## The time-averaged quasi-energy and its Hellmann–Feynman theorem

### Definitions and statement

Let $H(t,\lambda)$ be a Hermitian operator on a finite-dimensional state space. It is smooth in the time $t$ and in a real parameter $\lambda$, and periodic in $t$ with a period $T=2\pi/\omega$ that does not depend on $\lambda$. We set $\hbar=1$ and write $\overline{A}=T^{-1}\int_0^T A\,\mathrm dt$ for a time average. A Floquet state is a normalized solution of $i\partial_t\Psi=H\Psi$ of the form

$$\Psi(t)=e^{-iQt}\,\Phi(t),\qquad \Phi(t+T)=\Phi(t). \tag{1}$$

The real number $Q$ is the quasi-energy. In terms of the periodic factor, the Schrödinger equation reads

$$K\Phi=Q\Phi,\qquad K=H-i\partial_t . \tag{2}$$

Replacing $\Phi$ by $e^{ik\omega t}\Phi$ and $Q$ by $Q+k\omega$, with integer $k$, leaves $\Psi$ unchanged. Thus $Q$ is defined modulo $\omega$, and we follow one continuous branch. For any smooth, nonzero, periodic trial function, define the time-averaged quasi-energy

$$\mathcal Q[\Phi]=\frac{\overline{\langle\Phi|H-i\partial_t|\Phi\rangle}}{\overline{\langle\Phi|\Phi\rangle}} . \tag{3}$$

By (2), $\mathcal Q=Q$ for the periodic factor of a Floquet state. The phase $e^{-iQt}$ must be removed first, since the full solution $\Psi$ makes the numerator vanish.

The result has three parts. First, $\mathcal Q$ is stationary at a Floquet state under all periodic variations. Second, along a differentiable branch of Floquet states,

$$\frac{\mathrm dQ}{\mathrm d\lambda}=\overline{\langle\Phi|\partial_\lambda H|\Phi\rangle}. \tag{4}$$

Third, let $H=H_0-\mu F\cos\omega t$, where $\mu$ is the dipole operator along the field. Let $E_0$ be a nondegenerate level of $H_0$ from which no other level differs by an integer multiple of $\omega$; we call this the nonresonance condition. The branch that starts at $E_0$ then has the expansion

$$Q=E_0-\frac14\,\alpha(\omega)F^2-\frac1{64}\,\gamma(-\omega;\omega,-\omega,\omega)F^4+O(F^6). \tag{5}$$

The response coefficients follow the Taylor convention. For a field $\sum_j f_je^{-i\omega_jt}$, the first-order dipole is $\sum_j\alpha(\omega_j)f_je^{-i\omega_jt}$ and the third-order dipole is

$$\frac16\sum_{jkl}\gamma(-\omega_s;\omega_j,\omega_k,\omega_l)\,f_jf_kf_l\,e^{-i\omega_st},\qquad \omega_s=\omega_j+\omega_k+\omega_l ,$$

with $\gamma$ symmetric in its last three arguments. The cosine field has amplitudes $F/2$ at $\pm\omega$. The three orderings of $(\omega,-\omega,\omega)$ therefore contribute $\gamma F^3/16$ to the coefficient of $e^{-i\omega t}$, while even orders produce even harmonics.

In a Floquet state $\langle H\rangle$ is periodic, so its derivative $\langle\partial_tH\rangle=\omega F\langle\mu\rangle\sin\omega t$ averages to zero. The dipole at the fundamental frequency is consequently a pure cosine, $\alpha$ and $\gamma$ are real, and the amplitude is

$$\mu_\omega\equiv2\,\overline{\langle\mu\rangle\cos\omega t}=\alpha F+\frac18\gamma F^3+O(F^5). \tag{6}$$

Each route is applied to the two-level system

$$H=\begin{pmatrix}0&-dF\cos\omega t\\-dF\cos\omega t&\omega_0\end{pmatrix},\qquad \mu=d\,\sigma_x , \tag{7}$$

in the basis $|0\rangle,|1\rangle$, with $\omega_0>0$ and a real transition dipole $d$. Both rotating components of the field are kept. Here $E_0=0$, and nonresonance means that $\omega_0/\omega$ is not an integer. We abbreviate $\Delta=\omega_0^2-\omega^2$.

### Route 1: an eigenvalue problem for periodic functions

**Stationarity.** Give the periodic functions the inner product $\langle\!\langle A|B\rangle\!\rangle=\overline{\langle A|B\rangle}$. Because $H$ is Hermitian, integration by parts gives

$$\langle\!\langle A|KB\rangle\!\rangle-\langle\!\langle KA|B\rangle\!\rangle=-\frac iT\Big[\langle A|B\rangle\Big]_0^T=0 .$$

Hence $K$ is Hermitian on this space, and (3) is its Rayleigh quotient. Let $\Phi$ satisfy (2) and let $\eta$ be periodic. In $\langle\!\langle\Phi+\eta|K-Q|\Phi+\eta\rangle\!\rangle$ every term containing $\Phi$ vanishes, since $K-Q$ may act to either side. What remains is

$$\mathcal Q[\Phi+\eta]-Q=\frac{\langle\!\langle\eta|K-Q|\eta\rangle\!\rangle}{\langle\!\langle\Phi+\eta|\Phi+\eta\rangle\!\rangle}. \tag{8}$$

There is no term linear in $\eta$, which proves stationarity.

Conversely, the first variation at an arbitrary trial function is

$$\delta\mathcal Q=\frac{2\,\mathrm{Re}\,\langle\!\langle\eta|(K-\mathcal Q)\Phi\rangle\!\rangle}{\langle\!\langle\Phi|\Phi\rangle\!\rangle}.$$

If it vanishes for every $\eta$, the choice $\eta=(K-\mathcal Q)\Phi$ yields (2). The stationary points of $\mathcal Q$ are thus the Floquet states, up to normalization.

They are saddle points. For a nonzero integer $k$ and real $\varepsilon$, the variation $\eta=\varepsilon e^{ik\omega t}\Phi$ is orthogonal to $\Phi$ and is an eigenfunction of $K$ with eigenvalue $Q+k\omega$. Equation (8) then gives $\mathcal Q-Q=k\omega\varepsilon^2/(1+\varepsilon^2)$, which takes either sign.

**The theorem.** Differentiate $Q=\langle\!\langle\Phi|K|\Phi\rangle\!\rangle$ along a normalized branch. The period is fixed, so $\partial_\lambda\Phi$ is periodic and $K$ can be moved onto $\Phi$ in both terms that contain it:

$$\frac{\mathrm dQ}{\mathrm d\lambda}=\langle\!\langle\Phi|\partial_\lambda H|\Phi\rangle\!\rangle+Q\,\frac{\mathrm d}{\mathrm d\lambda}\langle\!\langle\Phi|\Phi\rangle\!\rangle .$$

The last term is zero, and (4) follows.

**The expansion.** At $F=0$ the eigenvalues of $K$ are $E_m+n\omega$, where $E_m$ are the levels of $H_0$ and $n$ is an integer. Nonresonance makes $E_0$ simple and isolated. The perturbation is bounded, so by the Kato–Rellich theorem $Q$ and $\Phi$ are analytic near $F=0$. With $\lambda=F$, equations (4) and (6) give

$$\frac{\mathrm dQ}{\mathrm dF}=-\overline{\langle\mu\rangle\cos\omega t}=-\frac12\alpha F-\frac1{16}\gamma F^3+O(F^5). \tag{9}$$

Integration from $Q(0)=E_0$ gives (5).

**The two-level system.** Each action of the field in (7) exchanges $|0\rangle$ and $|1\rangle$ and changes the Fourier index by one. The branch that starts from $|0\rangle$ therefore has the form

$$\Phi=\sum_{n\ \mathrm{even}}c_ne^{in\omega t}|0\rangle+\sum_{n\ \mathrm{odd}}c_ne^{in\omega t}|1\rangle .$$

Equation (2) becomes the eigenvalue problem of a chain,

$$(Q-h_n)\,c_n=v\,(c_{n-1}+c_{n+1}),\qquad v=-\frac{dF}{2}, \tag{10}$$

with $h_n=n\omega$ for even $n$ and $h_n=\omega_0+n\omega$ for odd $n$. Put $a=h_1=\omega_0+\omega$ and $b=h_{-1}=\omega_0-\omega$. The equations for $n=0,\pm1,\pm2$ give

$$Q=v\,\frac{c_1+c_{-1}}{c_0},\qquad \frac{c_{\pm1}}{c_0}=\frac{v}{Q-h_{\pm1}-v\,c_{\pm2}/c_{\pm1}},\qquad \frac{c_{\pm2}}{c_{\pm1}}=\mp\frac{v}{2\omega}+O(v^3),$$

where the last relation uses $Q=O(v^2)$. Eliminating the amplitudes leaves

$$Q=\frac{v^2}{Q-a+v^2/2\omega}+\frac{v^2}{Q-b-v^2/2\omega}+O(v^6).$$

Insert $Q=q_2v^2+q_4v^4+O(v^6)$ and compare powers:

$$q_2=-\Big(\frac1a+\frac1b\Big)=-\frac{2\omega_0}{\Delta},$$

$$q_4=-q_2\Big(\frac1{a^2}+\frac1{b^2}\Big)+\frac1{2\omega}\Big(\frac1{b^2}-\frac1{a^2}\Big)=\frac{4\omega_0(\omega_0^2+\omega^2)}{\Delta^3}+\frac{2\omega_0}{\Delta^2}.$$

Combining the two fractions and substituting for $v$, we obtain

$$Q=-\frac{\omega_0d^2}{2\Delta}F^2+\frac{\omega_0(3\omega_0^2+\omega^2)\,d^4}{8\Delta^3}F^4+O(F^6). \tag{11}$$

Comparison with (5) identifies the response coefficients without a calculation of the dipole:

$$\alpha(\omega)=\frac{2\omega_0d^2}{\Delta},\qquad \gamma(-\omega;\omega,-\omega,\omega)=-\frac{8\omega_0(3\omega_0^2+\omega^2)\,d^4}{\Delta^3}. \tag{12}$$

### Route 2: the phase of the one-period propagator

**The theorem.** Let $U(t)$ solve $i\partial_tU=HU$ with $U(0)=1$. The unitary matrix $U(T)$ has normalized eigenvectors $\chi$ with eigenvalues of unit modulus,

$$U(T)\chi=\zeta\chi,\qquad \zeta=e^{-iQT}.$$

Periodicity of $H$ implies $U(t+T)=U(t)U(T)$. Therefore $\Psi=U(t)\chi$ has the form (1), and the quasi-energy is fixed by the phase acquired in one period.

Differentiating the equation of motion with respect to $\lambda$ gives $i\partial_t\partial_\lambda U=(\partial_\lambda H)U+H\partial_\lambda U$. Together with $\partial_tU^\dagger=iU^\dagger H$, this yields

$$\partial_t\big(U^\dagger\partial_\lambda U\big)=-i\,U^\dagger(\partial_\lambda H)\,U .$$

Integrate over a period, using $\partial_\lambda U(0)=0$, and take the expectation value in $\chi$:

$$\langle\chi|U^\dagger(T)\,\partial_\lambda U(T)|\chi\rangle=-iT\,\overline{\langle\Psi|\partial_\lambda H|\Psi\rangle}. \tag{13}$$

Unitarity makes $\langle\chi|$ a left eigenvector of $U(T)$ with the same eigenvalue $\zeta$. In the derivative of $\zeta=\langle\chi|U(T)|\chi\rangle$, the terms containing $\partial_\lambda\chi$ then add up to $\zeta\,\partial_\lambda\langle\chi|\chi\rangle=0$. The left side of (13) is consequently

$$\zeta^*\frac{\mathrm d\zeta}{\mathrm d\lambda}=-iT\,\frac{\mathrm dQ}{\mathrm d\lambda}.$$

On the right side the phase $e^{-iQt}$ cancels between bra and ket. This proves (4) with no variational argument.

**Stationarity.** On this route stationarity is a consequence of (4). Let $G(t)$ be smooth, Hermitian and periodic, and put $W=e^{-i\varepsilon G}$. The function $W\Psi$ solves the Schrödinger equation with the periodic Hamiltonian

$$H_\varepsilon=WHW^\dagger+i(\partial_tW)W^\dagger .$$

Its one-period propagator is $W(0)U(T)W^\dagger(0)$, which has the same eigenvalues as $U(T)$. So $Q$ does not depend on $\varepsilon$, and (4) with $\lambda=\varepsilon$ shows that $\overline{\langle\Phi|\partial_\varepsilon H_\varepsilon|\Phi\rangle}=0$ at $\varepsilon=0$.

Now use $W\Phi$ as a trial function for the original Hamiltonian. Since $(H_\varepsilon-i\partial_t)W\Phi=QW\Phi$,

$$\mathcal Q[W\Phi]=Q-\overline{\langle W\Phi|H_\varepsilon-H|W\Phi\rangle}=Q+O(\varepsilon^2).$$

Every periodic variation $\eta$ with $\mathrm{Re}\langle\Phi|\eta\rangle=0$ at each instant is generated in this way. Indeed, the operator

$$G=i\big(|\eta\rangle\langle\Phi|-|\Phi\rangle\langle\eta|\big)+i\langle\eta|\Phi\rangle\,|\Phi\rangle\langle\Phi|$$

is then Hermitian and satisfies $-iG\Phi=\eta$.

A general variation is the sum of such an $\eta$ and a real periodic multiple of $\Phi$. The second kind replaces $\Phi$ by $\rho(t)\Phi$ with real $\rho$. The numerator of (3) becomes $Q\,\overline{\rho^2}-i\,\overline{\rho\dot\rho}$, and $\rho\dot\rho$ is a total derivative that averages to zero. This leaves $\mathcal Q=Q$, so the first variation vanishes in every direction.

**The expansion.** The matrix $U(T)$ is analytic in $F$. At $F=0$ its eigenvalue $e^{-iE_0T}$ is simple by nonresonance, so this eigenvalue and its eigenvector are analytic near $F=0$. For $\lambda=F$, equation (13) states that $\mathrm dQ/\mathrm dF=-\mu_\omega/2$, or

$$Q(F)=E_0-\frac12\int_0^F\mu_\omega(F')\,\mathrm dF'. \tag{14}$$

Inserting (6) gives (5).

**The two-level system.** Here we calculate the dipole first and obtain $Q$ from it. Let $x,y,z$ be the expectation values of the Pauli matrices, with $z=1$ in $|0\rangle$. The equations $\partial_t\langle\sigma\rangle=i\langle[H,\sigma]\rangle$ are

$$\dot x=\omega_0y,\qquad \dot y=-\omega_0x+2dF\cos(\omega t)\,z,\qquad \dot z=-2dF\cos(\omega t)\,y .$$

The first two combine into a driven oscillator, and a pure state has $x^2+y^2+z^2=1$. Near $|0\rangle$, therefore,

$$\ddot x+\omega_0^2x=2\omega_0dF\cos(\omega t)\,z,\qquad z=\sqrt{1-x^2-y^2}. \tag{15}$$

In a Floquet state $x,y,z$ have period $T$. The homogeneous solutions oscillate at $\omega_0$, which is not a multiple of $\omega$, so periodicity excludes them at each order. Conjugation by $\sigma_z$ reverses the sign of $F$, which makes $x$ and $y$ odd in $F$ and $z$ even.

With subscripts denoting the order in $F$, the first-order solution is

$$x_1=A\cos\omega t,\qquad y_1=-rA\sin\omega t,\qquad A=\frac{2\omega_0dF}{\Delta},\qquad r=\frac{\omega}{\omega_0}.$$

The second-order change of the population difference is

$$z_2=-\frac12\big(x_1^2+y_1^2\big)=-\frac{A^2}{4}\Big[1+r^2+(1-r^2)\cos2\omega t\Big].$$

Using $2\omega_0dF=A\Delta$ and $2\cos\omega t\cos2\omega t=\cos\omega t+\cos3\omega t$, the third order of (15) becomes

$$\ddot x_3+\omega_0^2x_3=-\frac{A^3\Delta}{8}\Big[(3+r^2)\cos\omega t+(1-r^2)\cos3\omega t\Big].$$

Its periodic solution is

$$x_3=-\frac{A^3}{8}\Big[(3+r^2)\cos\omega t+\frac{(1-r^2)\Delta}{\omega_0^2-9\omega^2}\cos3\omega t\Big].$$

The dipole is $d\,x$, so its amplitude at the fundamental frequency is

$$\mu_\omega=\frac{2\omega_0d^2}{\Delta}F-\frac{\omega_0(3\omega_0^2+\omega^2)\,d^4}{\Delta^3}F^3+O(F^5).$$

Comparison with the definition (6) gives (12), and integration according to (14) gives (11). The eigenvalue of the chain and the integrated dipole thus agree through fourth order.

### The counter-rotating terms in a model charge trap

The rotating-wave approximation keeps the sites $n=0$ and $n=-1$ of the chain (10). For $\omega<\omega_0$ the resulting two-by-two problem gives

$$Q_{\rm RWA}=\frac12\Big(b-\sqrt{b^2+4v^2}\Big)=-\frac{v^2}{b}+\frac{v^4}{b^3}+O(v^6).$$

By (5), its coefficients are $\alpha_{\rm RWA}=d^2/b$ and $\gamma_{\rm RWA}=-4d^4/b^3$. Dividing by (12),

$$\frac{\alpha_{\rm RWA}}{\alpha}=\frac{1+r}{2},\qquad \frac{\gamma_{\rm RWA}}{\gamma}=\frac{(1+r)^3}{2(3+r^2)}.$$

Both ratios tend to 1 as $r\to1$. As $r\to0$ they tend to $1/2$ and $1/6$.

As a model, take an electron shared between two equivalent trap sites in a gate oxide, with $|0\rangle$ and $|1\rangle$ the even and odd combinations of the site states. Assume a splitting $\hbar\omega_0$ of 10 meV and a site separation $s$ of 1 nm, so that $d=es/2$ with $e$ the elementary charge. The local field points along the line joining the sites and has a photon energy $\hbar\omega$ of 4 meV. For this model the two ratios are 0.700 and 0.434.

The table compares the series (11) with the eigenvalue of the chain (10), truncated at $|n|\le8$, on the branch that starts at zero. All energies are in meV.

| $F$ (mV/nm) | Series through $F^2$ | Series through $F^4$ | Chain | Rotating wave |
|---|---|---|---|---|
| 1 | −0.0148810 | −0.0148393 | −0.0148395 | −0.0103986 |
| 2 | −0.0595238 | −0.0588574 | −0.0588668 | −0.0413813 |
| 4 | −0.238095 | −0.227432 | −0.227951 | −0.162278 |

Doubling the field from the first row to the second multiplies the difference between the chain and the fourth-order series by 61.9, compared with $2^6$ for a pure sixth-order remainder.

Equation (4) can be checked without expanding in $F$. For real normalized amplitudes, $\mu_\omega=2d\sum_nc_nc_{n+1}$. At the largest field this sum gives $\mu_\omega/d$ = 0.43642, and numerical differentiation of the eigenvalue gives $-(2/d)\,\mathrm dQ/\mathrm dF$ = 0.43642.

The comparison of the series (11) with the eigenvalue of the chain (10) is continued in the figure to fields beyond those of the table, with $\hbar\omega_0$ = 10 meV, $\hbar\omega$ = 4 meV and $s$ = 1 nm held fixed. The fourth-order series follows the branch that starts at zero until this branch approaches the one that starts at $\omega_0-3\omega$, and the two eigenvalues then repel in an avoided crossing that the truncated series does not reproduce. The rotating-wave result also misses this crossing, and even in the weak-field limit it gives only a fraction 0.700 of the shift.

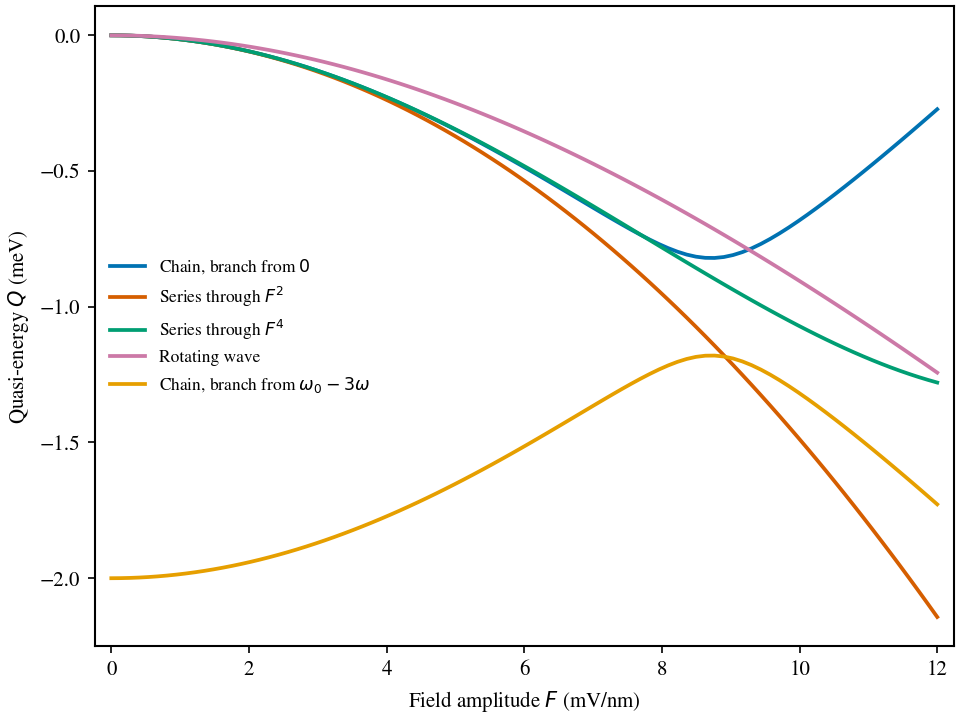

### What each route assumes

**Both routes** assume a Hermitian periodic Hamiltonian on a finite-dimensional space, a period independent of $\lambda$, and a differentiable branch of states. Neither proof of stationarity or of (4) requires a weak field. The series (5) requires in addition the nonresonance condition, a field within the radius of convergence about $F=0$, and the convention (6), which fixes the factors $1/4$ and $1/64$.

**Route 1** starts from a periodic solution of (2) and rests on the Hermiticity of $K$, which comes from the periodic boundary condition. It uses no propagator, and its argument extends to restricted trial functions. Let a family of normalized periodic functions depend on real parameters $p_j$ but not explicitly on $\lambda$, and let $p_j(\lambda)$ be a differentiable stationary point. Then

$$\frac{\mathrm d\mathcal Q}{\mathrm d\lambda}=\partial_\lambda\mathcal Q+\sum_j\frac{\partial\mathcal Q}{\partial p_j}\frac{\mathrm dp_j}{\mathrm d\lambda}=\overline{\langle\Phi|\partial_\lambda H|\Phi\rangle},$$

whether or not the trial function solves the Schrödinger equation.

The premise of a fixed period excludes $\lambda=\omega$ from (4) as written. If $H$ depends on $\omega$ through $\tau=\omega t$ alone, the operator $K=H(\tau)-i\omega\partial_\tau$ acts on functions of fixed period $2\pi$. The same steps then give $\mathrm dQ/\mathrm d\omega=\langle\!\langle\Phi|-i\partial_\tau|\Phi\rangle\!\rangle$, which equals $\sum_nn|c_n|^2$ for the chain.

**Route 2** rests on linear, unitary time evolution. It proves that Floquet states exist at any field strength, because $U(T)$ can be diagonalized, and a simple eigenvalue of $U(T)$ suffices for a differentiable branch. Equation (13) uses the fact that $\Psi$ solves the Schrödinger equation, so this proof does not cover restricted trial functions. Its two-level calculation also uses the purity of the state: the equation for $\dot z$ determines $z_2$ up to a constant, and the condition $x^2+y^2+z^2=1$ fixes that constant and with it the value of $\gamma$.